Question

Why do my derivative couplings not sum to zero over the nuclei, and what do electron translation factors do about it?

I am setting up a trajectory calculation of charge transfer in H⁺ + Li, with the electronic states expanded in atom-centred Gaussians. My couplings d^A_IJ = ⟨Ψ_I|∇_A Ψ_J⟩ do not add up to zero when I sum over the nuclei A, so the coupling at a given separation and relative speed depends on whether I hold the lithium or the proton at rest. I have been told to split ⟨χ_μ|∇_A χ_ν⟩ into half the derivative of the overlap and an antisymmetric part S^A, and then to delete the term Tr(γ^IJ S^A) "because translation factors cancel it". How is this derived? How is that term related to the Pulay terms, and would it go away in a better basis? And is deleting it everything the translation factors do at first order in the velocity?

Answer

The coupling splits as d^A = d̄^A + Tr(γ^IJ S^A). The part d̄^A contains the Hellmann–Feynman and Pulay terms and sums to zero over the nuclei, so the trace carries the whole violation. At first order in the velocities, atom-centred translation factors cancel the trace and add a two-centre term q^A, which sums to zero by itself. The corrected coupling d̄^A + q^A therefore obeys the sum rule, and so does d̄^A alone. Here is the derivation.

1. Premises and notation

(a) The nuclei follow prescribed paths R_A(t) with velocities v_A. There are N electrons of mass m at positions r_k. The gradient with respect to R_A is ∇_A, that with respect to r_k is ∇_k, and a bare ∇ acts on the argument of a one-electron function. The electronic Hamiltonian is Ĥ = Σ_k p̂_k²/2m + V, with p̂_k = −iħ∇_k. The potential V is real, spin-free and multiplicative, and it is unchanged when all electrons and nuclei are shifted by the same vector.

(b) The atomic orbitals χ_μ are real, linearly independent Gaussians times polynomials. Each is attached to one nucleus and moves with it, keeping its shape and its orientation in space. Put θ^A_μ = 1 if χ_μ sits on A and θ^A_μ = 0 otherwise. Then

∇_A χ_μ = −θ^A_μ ∇χ_μ,   Σ_A θ^A_μ = 1.

The orbital overlaps are S_μν = ⟨χ_μ|χ_ν⟩.

(c) The states are Ψ_J = Σ_K C_KJ D_K, where the D_K are a fixed list of linearly independent Slater determinants built from the χ_μ and spin functions. Taking all such determinants gives full configuration interaction. With H_KL = ⟨D_K|Ĥ|D_L⟩ and M_KL = ⟨D_K|D_L⟩, the real coefficient columns C_J satisfy

H C_J = E_J M C_J,   C_Iᵀ M C_J = δ_IJ.   (1)

We work at geometries where the levels are nondegenerate, so the C_J can be chosen differentiable. For a pair I ≠ J, write Ē = (E_I + E_J)/2.

(d) The motion is slow in the following sense. Write the paths as functions of εt. Velocities are then of order ε, while accelerations and products of two velocities are of order ε². "First order in the velocity" means that terms of order ε² are dropped.

Expand the electronic wave function as Σ_J a_J(t) Φ_J in any orthonormal set Φ_J. Projecting the time-dependent Schrödinger equation onto that set gives

iħ da_I/dt = Σ_J ⟨Φ_I|Ĥ − iħ ∂/∂t|Φ_J⟩ a_J.   (2)

For Φ_J = Ψ_J the chain rule gives ∂/∂t = Σ_A v_A·∇_A, and (2) becomes

iħ da_I/dt = E_I a_I − iħ Σ_J Σ_A v_A·d^A_IJ a_J.   (3)

Differentiating ⟨Ψ_I|Ψ_J⟩ = δ_IJ shows that d^A_IJ = −d^A_JI, so the diagonal couplings vanish.

We also need the transition density matrix. Each determinant is a sum of products of orbitals, and the overlap of two products is a product of N factors S_μν and of spin overlaps. Take any matrix t, replace one factor S_μν at a time by t_μν, and add the results. The outcome is linear in t, so when this is done throughout ⟨Ψ_I|Ψ_J⟩ it has the form

Σ_μν γ^IJ_νμ t_μν = Tr(γ^IJ t).   (4)

This defines the one-electron transition density matrix γ^IJ in the atomic-orbital basis. If t is the matrix of a one-electron operator t̂, then (4) equals ⟨Ψ_I|Σ_k t̂_k|Ψ_J⟩.

2. Splitting the orbital derivative

Let τ^A_μν = ⟨χ_μ|∇_A χ_ν⟩. Because the orbitals are real, its transpose has the elements ⟨∇_A χ_μ|χ_ν⟩, and by the product rule the two add up to ∇_A S_μν. Hence

τ^A = ½ ∇_A S + S^A,   S^A_μν = ½ [⟨χ_μ|∇_A χ_ν⟩ − ⟨∇_A χ_μ|χ_ν⟩].   (5)

The first part is symmetric in μ and ν, and S^A is antisymmetric. Now use premise (b) to turn the nuclear gradients into electronic ones, and integrate by parts, ⟨∇χ_μ|χ_ν⟩ = −⟨χ_μ|∇χ_ν⟩. The two terms of S^A combine to

S^A_μν = −½ (θ^A_μ + θ^A_ν) ⟨χ_μ|∇χ_ν⟩.   (6)

Since ∇ = (i/ħ)p̂, the matrix S^A is −i/ħ times a share of the momentum matrix. Nucleus A receives the whole element when both orbitals sit on it, and half when one does.

3. The coupling and its Pulay terms

A nuclear displacement changes both the coefficients and the determinants. Call the second contribution δ_A Ψ_J = Σ_K C_KJ ∇_A D_K. The gradient acts on one orbital of a product at a time, which is the replacement that defines (4). Therefore

⟨Ψ_I|δ_A Ψ_J⟩ = ½ Tr(γ^IJ ∇_A S) + Tr(γ^IJ S^A),
⟨δ_A Ψ_I|Ψ_J⟩ = ½ Tr(γ^IJ ∇_A S) − Tr(γ^IJ S^A).   (7)

The sum of the left sides is C_Iᵀ(∇_A M)C_J, so this quantity equals Tr(γ^IJ ∇_A S). Adding the change of the coefficients to the first line of (7) gives

d^A_IJ = C_Iᵀ M ∇_A C_J + ½ C_Iᵀ(∇_A M)C_J + Tr(γ^IJ S^A).   (8)

To eliminate ∇_A C_J, differentiate the eigenvalue equation in (1):

(∇_A H − E_J ∇_A M)C_J − (∇_A E_J) M C_J + (H − E_J M)∇_A C_J = 0.

Multiply from the left by C_Iᵀ with I ≠ J. The middle term drops out by orthogonality. In the last term C_Iᵀ H = E_I C_Iᵀ M, because H and M are symmetric. What remains is

C_Iᵀ M ∇_A C_J = C_Iᵀ(∇_A H − E_J ∇_A M)C_J / (E_J − E_I).   (9)

Insert (9) into (8) and bring the two terms in ∇_A M over the common denominator. Their coefficient is −E_J + (E_J − E_I)/2 = −Ē. The result is

d^A_IJ = d̄^A_IJ + Tr(γ^IJ S^A),   (10)

d̄^A_IJ = C_Iᵀ(∇_A H − Ē ∇_A M)C_J / (E_J − E_I).   (11)

The numerator of (11) is symmetric in I and J and the denominator is antisymmetric, so d̄^A is antisymmetric, as d^A is.

The derivative of a matrix element H_KL acts on the operator, on the bra and on the ket. Writing out these three pieces gives

(E_J − E_I) d̄^A_IJ = ⟨Ψ_I|∇_A V|Ψ_J⟩ + U^A_IJ,
U^A_IJ = ⟨δ_A Ψ_I|Ĥ − Ē|Ψ_J⟩ + ⟨Ψ_I|Ĥ − Ē|δ_A Ψ_J⟩.   (12)

The first term is the Hellmann–Feynman term. I call U^A the Pulay terms: they come from the motion of the basis functions inside the matrices H and M.

Suppose the basis is good enough that Ψ_I and Ψ_J are eigenfunctions of the operator Ĥ itself. Then Ĥ − Ē can be replaced by (E_J − E_I)/2 in the first term of U^A and by −(E_J − E_I)/2 in the second. Subtracting the two lines of (7) gives

U^A_IJ = −(E_J − E_I) Tr(γ^IJ S^A)   for eigenfunctions of Ĥ.   (13)

In that case the Pulay terms and the trace cancel each other in (10), and d^A reduces to the Hellmann–Feynman term divided by the gap. It is their combination that vanishes for eigenfunctions, while the trace by itself need not.

4. Where translational invariance is violated

Shift all nuclei by the same vector. Every orbital shifts with them, and by premise (a) the same shift of the integration variables restores each integral H_KL and M_KL. Their derivatives along a common translation are therefore zero: Σ_A ∇_A H = 0 and Σ_A ∇_A M = 0. Equation (11) is linear in these derivatives, so

Σ_A d̄^A_IJ = 0.   (14)

This holds in a basis of any size. For the trace, sum (6) over A. Each θ sums to one, which leaves Σ_A S^A_μν = −⟨χ_μ|∇χ_ν⟩. With (4), (10) and (14),

Σ_A d^A_IJ = Σ_A Tr(γ^IJ S^A) = −(i/ħ) ⟨Ψ_I|P̂|Ψ_J⟩,   (15)

where P̂ = Σ_k p̂_k is the total electronic momentum. The violation lies wholly in the trace term, and it equals −i/ħ times the transition momentum.

For eigenfunctions of Ĥ, take the matrix element of the commutator [Ĥ, Σ_k r_k] = −(iħ/m)P̂. Equation (15) then becomes

Σ_A d^A_IJ = (m/ħ²)(E_I − E_J) ⟨Ψ_I|Σ_k r_k|Ψ_J⟩.   (16)

So improving the basis does not remove the violation for any pair of states with a nonzero transition dipole.

A single atom shows the consequence. Give it one electron, a spherical potential and two normalized orbitals, χ_s ∝ exp(−κr²) and χ_p = 2√κ z χ_s, with coordinates measured from the nucleus. They have opposite parity, so each solves (1). The matrices H and M do not depend on the position of the atom, so d̄ = 0. But ∂χ_s/∂z = −√κ χ_p, and (6) gives a coupling of −√κ along z. Equation (3) then transfers amplitude between the two states of an atom that merely drifts at constant velocity.

The reason can be read off the wave functions. A real Ψ_J follows the nuclei in position but has zero mean momentum, whereas electrons that travel with a system at velocity v have mean momentum Nmv. In (3) the missing momentum has to be supplied by mixing in other states.

5. Putting in the translation factors

Supply that momentum in the basis instead. Let v_μ = Σ_A θ^A_μ v_A be the velocity of the nucleus that carries χ_μ, and define the travelling orbitals

χ̃_μ = exp[(im/ħ) v_μ·(r − O)] χ_μ.   (17)

Each has mean momentum m v_μ. The reference point O is common to all orbitals. We take it to be a mean of the nuclear positions with fixed weights that add up to one, so that it moves with the system.

Build Ψ̃_J from the χ̃_μ with the same coefficients C_J as before. To first order write

⟨Ψ̃_I|Ψ̃_J⟩ = δ_IJ + σ_IJ,   ⟨Ψ̃_I|Ĥ|Ψ̃_J⟩ = E_I δ_IJ + η_IJ,

where σ and η are Hermitian matrices linear in the velocities. Equation (2) needs an orthonormal set, and we choose the symmetric orthonormalization

Φ_J = Ψ̃_J − ½ Σ_L Ψ̃_L σ_LJ.

The corrections to bra and ket each contribute −σ_IJ/2 to the overlap, which cancels σ_IJ. In the matrix of Ĥ they contribute −σ_IJ E_J/2 and −E_I σ_IJ/2, which add up to −Ē σ_IJ.

For the time derivative, note that Φ_J differs from Ψ_J by terms at least linear in the velocities. Differentiating such a term produces an acceleration or a second velocity, and both are dropped by premise (d). The time derivative thus contributes the same term as in (3), and for I ≠ J

⟨Φ_I|Ĥ − iħ ∂/∂t|Φ_J⟩ = η_IJ − Ē σ_IJ − iħ Σ_A v_A·d^A_IJ.   (18)

It remains to find σ and η. Take a product Π of orbitals from the bra, with electron k in orbital μ(k), and a product Π′ from the ket, with electron k in orbital ν(k). The translation factors multiply them by exp(iφ) and exp(iφ′), where

φ = (m/ħ) Σ_k v_μ(k)·(r_k − O),   φ′ = (m/ħ) Σ_k v_ν(k)·(r_k − O).

Introduce the mean phase φ̄ = (φ + φ′)/2 and the relative phase Δ = φ′ − φ. Expanding the exponentials, the first-order change of the overlap is i⟨Π|Δ|Π′⟩, and that of the Hamiltonian element is i⟨Π|Ĥφ′ − φĤ|Π′⟩. Substituting φ′ = φ̄ + Δ/2 and φ = φ̄ − Δ/2 gives the operator identity

i(Ĥφ′ − φĤ) = i[Ĥ, φ̄] + (i/2){Ĥ, Δ},   (19)

where the braces denote the anticommutator. These first-order changes are i times real numbers, and σ and η are Hermitian, so their diagonal elements vanish. The energies E_I are therefore unshifted at this order.

6. The mean phase cancels the trace

The potential commutes with φ̄. The phase is linear in the electron coordinates, so its Laplacian vanishes, and the kinetic energy gives

i[Ĥ, φ̄] = (ħ/m) Σ_k (∇_k φ̄)·p̂_k = Σ_k ½ (v_μ(k) + v_ν(k))·p̂_k.

Between Π and Π′ this operator replaces one overlap factor S_μν at a time by

B_μν = ½ (v_μ + v_ν)·⟨χ_μ|p̂|χ_ν⟩.   (20)

By (4), its contribution to η_IJ is Tr(γ^IJ B). Now multiply (6) by v_A and sum over A. The result is

Σ_A v_A·S^A_μν = −½ (v_μ + v_ν)·⟨χ_μ|∇χ_ν⟩ = −(i/ħ) B_μν.

Thus B = iħ Σ_A v_A·S^A, and

Tr(γ^IJ B) − iħ Σ_A v_A·Tr(γ^IJ S^A) = 0.   (21)

The second term of (21) is what the trace in (10) contributes to (18). This is the cancellation you asked about. It holds element by element in the orbital basis and for arbitrary nuclear velocities, equal or not.

7. The relative phase leaves a two-centre term

Sort the relative phase by nuclei:

Δ = (m/ħ) Σ_A v_A·ξ^A,   ξ^A = Σ_k (θ^A_ν(k) − θ^A_μ(k)) (r_k − O).   (22)

For an operator X that depends on the pair of products, let ⟦X⟧_IJ be the sum of ⟨Π|X|Π′⟩ over all pairs, weighted with the coefficient of Π in Ψ_I and that of Π′ in Ψ_J. Then σ_IJ = i⟦Δ⟧_IJ. Together with the anticommutator in (19), the term −Ē σ_IJ gives (i/2)⟦{Ĥ − Ē, Δ}⟧_IJ. This has the form −iħ Σ_A v_A·q^A_IJ with

q^A_IJ = −(m/2ħ²) ⟦{Ĥ − Ē, ξ^A}⟧_IJ.   (23)

Collecting (10), (18), (21) and (23), the equation of motion to first order in the velocities is

iħ da_I/dt = E_I a_I − iħ Σ_(J≠I) Σ_A v_A·d̃^A_IJ a_J,
d̃^A_IJ = d̄^A_IJ + q^A_IJ.   (24)

Interchanging Π and Π′ reverses the sign of ξ^A, so q^A is real and antisymmetric in I and J. The matrix on the right of (24) is therefore Hermitian, and the total probability is conserved.

Since each θ sums to one over the nuclei, (22) gives Σ_A ξ^A = 0, and hence Σ_A q^A_IJ = 0. With (14) we arrive at the sum rule

Σ_A d̃^A_IJ = 0.   (25)

Adding the same vector to all the v_A now leaves (24) unchanged, so the coupling depends on relative velocities alone.

Three consequences follow from the form of q^A.

First, ξ^A vanishes unless some electron has its bra and ket orbitals on different nuclei. Every term of q^A therefore contains a product of Gaussians on two centres, and q^A tends to zero as the atoms separate. For the single atom of section 4, both d̄ and q are zero, and the drift no longer couples its states.

Second, deleting the trace and using d̄^A amounts to (24) with one further premise: that the relative phase Δ is set to zero in the two-centre integrals. This preserves the sum rule, by (14). The term it omits, however, is of the same order in the velocity as the terms it keeps.

Third, the individual q^A depend on the reference point. Let n^A be the diagonal matrix whose K-th entry counts the orbitals of D_K that sit on A. Moving O by a vector ℓ changes ξ^A by −ℓ times the count in the ket minus the count in the bra. The change in (23) is then (m/ħ²) ℓ C_Iᵀ[(H − ĒM)n^A − n^A(H − ĒM)]C_J, which by (1) equals

(m/2ħ²) ℓ (E_I − E_J) C_Iᵀ(M n^A + n^A M)C_J.   (26)

The same move multiplies each travelling determinant by a phase independent of the electron coordinates. It leaves the space they span unchanged and redefines the amplitudes a_J, so O has to be stated together with the couplings. The sum of (26) over A vanishes, because Σ_A n^A is N times the unit matrix and C_Iᵀ M C_J = 0.

For a pure drift the result can be checked without expanding in the velocity. If all nuclei, and hence O, move with one constant velocity v, all products carry the same phase φ, and Ψ̃_J = exp(iφ)Ψ_J is already orthonormal. Passing Ĥ through the phase adds v·P̂ + Nmv²/2. The operator −iħ ∂/∂t gives −Nmv² from the phase and −v·P̂ from Ψ_J. The momentum terms cancel, leaving

⟨Ψ̃_I|Ĥ − iħ ∂/∂t|Ψ̃_J⟩ = (E_J − Nmv²/2) δ_IJ.

All levels shift by the same amount and no transitions occur, in agreement with (25).

8. Numerical illustration: a model of H⁺ + Li

Use atomic units, with lengths in bohr and energies in hartree. The model has one active electron in the field of two unit point charges: an assumed point-like Li⁺ core at z = 0 and the proton at z = R. Each carries one normalized spherical Gaussian, χ_1 on Li with the assumed exponent α = 0.02 bohr⁻² and χ_2 on H with the assumed exponent β = 0.01 bohr⁻². All numbers below belong to this model. Couplings are z components, a prime denotes the derivative of a function with respect to its argument, and O is the midpoint of the two nuclei. The repulsion of the two charges is left out, since a term common to both energies cancels in Ĥ − Ē and in (11).

With one electron, M = S and γ^IJ_νμ = C_μI C_νJ. Define ζ = α + β, λ = αβ/ζ and f(x) = erf(√ζ x)/x. The product χ_1 χ_2 is a Gaussian of exponent ζ centred at z_c = βR/ζ, and f(x) is the Coulomb potential of such a Gaussian, normalized to unit charge, at a distance x. The overlap s = S_12 and the Hamiltonian elements are

s = (2√(αβ)/ζ)^(3/2) exp(−λR²),
H_11 = 3α/2 − 2√(2α/π) − erf(√(2α) R)/R,
H_22 = 3β/2 − 2√(2β/π) − erf(√(2β) R)/R,
H_12 = s [λ(3 − 2λR²) − f(βR/ζ) − f(αR/ζ)].

Transforming with S^(−1/2) turns (1) into an ordinary symmetric 2 × 2 problem. Its solutions are

C_I = S^(−1/2) (cos ϑ, sin ϑ)ᵀ,   C_J = S^(−1/2) (−sin ϑ, cos ϑ)ᵀ,
tan 2ϑ = [s(H_11 + H_22) − 2H_12] / [(H_22 − H_11)√(1 − s²)],

with |ϑ| < π/4, which also fixes the signs of the states. At large R both s and ϑ tend to zero. The lower state I then has the electron on Li and the upper state J has it on H, so their coupling is the one that transfers the charge. The determinant of the two columns is w = C_1I C_2J − C_2I C_1J = 1/√(1 − s²).

The matrices depend on the nuclear positions through R, so in (11) the gradient is d/dR for H and −d/dR for Li. For the Hellmann–Feynman term, the elements 11, 12 and 22 of the derivative of V are H_11′, −s f′(αR/ζ) and 0 when the proton moves. They are 0, s f′(βR/ζ) and −H_22′ when Li moves. The Pulay part then follows from (12).

Because ⟨χ_1|∂χ_2/∂z⟩ = −s′, equation (6) gives S^A_12 = s′/2 for both nuclei. Hence

Tr(γ^IJ S^Li) = Tr(γ^IJ S^H) = w s′/2.

In (23), ξ^H equals z − O for the element 12 and −(z − O) for the element 21, so

q^H = −q^Li = −w [G − Ē (z_c − O) s],

where G = ½⟨χ_1|{Ĥ, z − O}|χ_2⟩. To evaluate G, write z − O = (z_c − O) + (z − z_c). The first piece gives (z_c − O)H_12. For the second, the kinetic part follows from the variance 1/(2ζ) of the product Gaussian along z. The potential part is 1/(2ζ) times the derivative of the potential integral with respect to the centre z_c. Together,

G = (z_c − O) H_12 + s λR(β − α)/ζ + s [f′(αR/ζ) − f′(βR/ζ)]/(2ζ).

At R = 10 bohr the overlap is s = 0.470 and the mixing angle is ϑ = 0.274 rad. The energies are E_I = −0.2953 hartree and E_J = −0.2220 hartree, a gap of 1.99 eV. The contributions to the coupling, in bohr⁻¹, are as follows.

Hellmann–Feynman term divided by the gap:
  Li -0.0791,   H 0.0157,   sum -0.0634

Pulay terms divided by the gap:
  Li 0.0382,   H 0.0252,   sum 0.0634

Their total, d̄:
  Li -0.0409,   H 0.0409,   sum 0

Trace term Tr(γ^IJ S^A):
  Li -0.0355,   H -0.0355,   sum -0.0710

Uncorrected coupling, d = d̄ + trace:
  Li -0.0764,   H 0.0054,   sum -0.0710

Two-centre term q:
  Li 0.0086,   H -0.0086,   sum 0

Corrected coupling, d̃ = d̄ + q:
  Li -0.0323,   H 0.0323,   sum 0

The Pulay terms cancel the sum of the Hellmann–Feynman terms, and the whole sum of d comes from the trace. If both nuclei drift along the axis at 100000 m/s, that sum puts an off-diagonal element of magnitude 88.3 meV into (3), while the corresponding element of (24) is zero.

With O at the midpoint, the magnitude of q is 21 percent of that of d̄. By (26), moving O toward the proton changes q^H by −0.0216 bohr⁻¹ for each bohr moved, and q^Li by the opposite amount.

Finally, let the nuclei separate at the rate u = dR/dt. With Li at rest, the factor Σ_A v_A·d^A_IJ in (3) is u d^H, or u times 0.00541 bohr⁻¹. With the proton at rest it is −u d^Li, or u times 0.0764 bohr⁻¹. These two descriptions of the same collision differ by a factor of 14.1. Deleting the trace gives u times 0.0409 bohr⁻¹ in both frames, and the full first-order equation (24) gives u times 0.0323 bohr⁻¹ in both frames.

The separation R is varied in the plot of these four couplings, with α = 0.02 bohr⁻², β = 0.01 bohr⁻² and O at the midpoint; the vertical line marks R = 10 bohr. The two uncorrected curves lie on either side of d̄^H, each displaced from it by the magnitude of the trace term. The curves d̄^H and d̃^H hold in both frames, and their difference is the two-centre term q^H that deleting the trace leaves out.

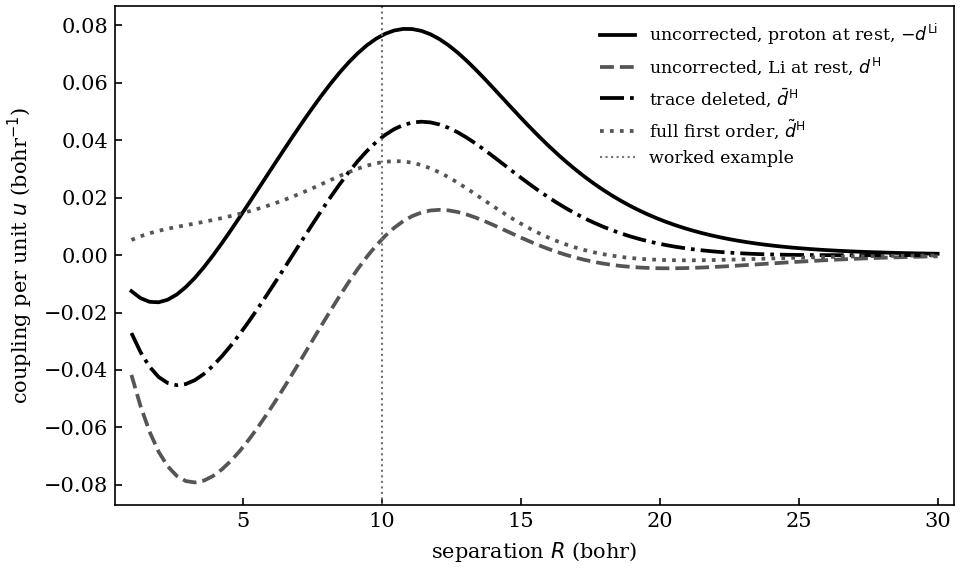

